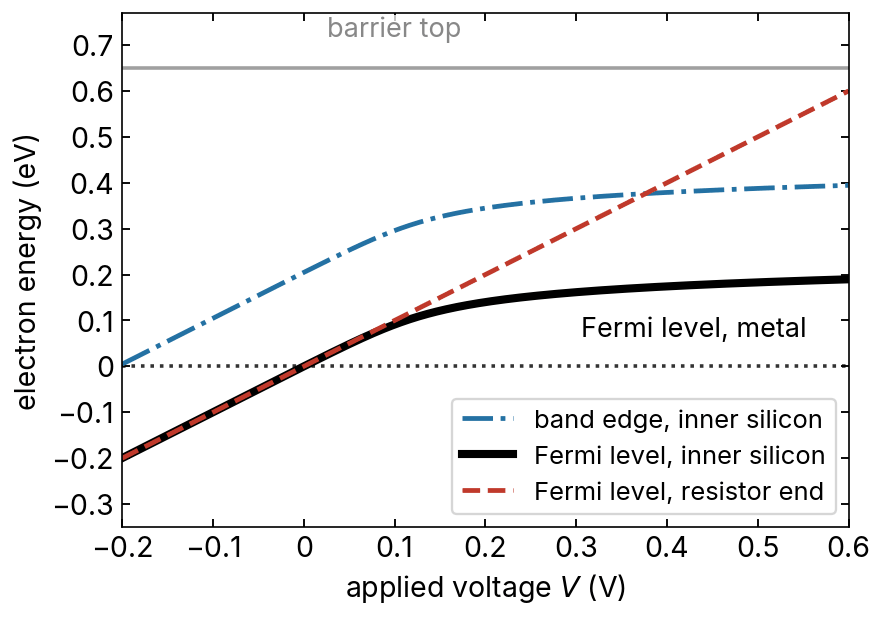

**Examiner:** This is a model nickel silicide contact on n-type silicon at 300 K, with ideal thermionic emission and 1 kΩ in series. Energies are counted from the metal's Fermi level. No current is plotted. Estimate it where the blue and red curves cross.

**Student:** At that voltage a Fermi level reaches the conduction-band edge. The silicon turns degenerate, so I need Fermi statistics before I can find a current.

**Examiner:** Which Fermi level fills the states of the inner silicon? Follow it alongside the blue curve.

**Student:** The black one. Its distance from blue is the same at every voltage, so the electron density there never changes. The silicon stays non-degenerate. Red belongs to the far end of the resistor, so the crossing compares energies at two different places.

**Examiner:** Then what does the distance from black up to red tell you?

**Student:** It is the elementary charge times the voltage across the resistor. At the crossing, red coincides with blue, so this distance equals the fixed gap between black and blue. I can read that gap most easily at $V=0$, where black passes through zero: it is simply the height of blue. Dividing the corresponding voltage by 1 kΩ gives about 0.2 mA.

**Examiner:** Now the junction's differential resistance at that point.

**Student:** The forward current is exponential in the junction voltage, so

$$r\approx\frac{kT/e}{I}\approx\frac{26\ \text{mV}}{0.2\ \text{mA}}\approx130\ \Omega.$$

**Examiner:** Test it without using the exponential again.

**Student:** A small extra voltage divides between junction and resistor. Black follows the junction's share, so its slope should be

$$\frac{r}{r+R}\approx\frac{130}{1130}\approx0.12\ \text{eV/V},$$

with $R$ the series resistance. From 0.3 to 0.5 V black should therefore climb by roughly 0.02 eV, about a fifth of a division on the energy axis. It does.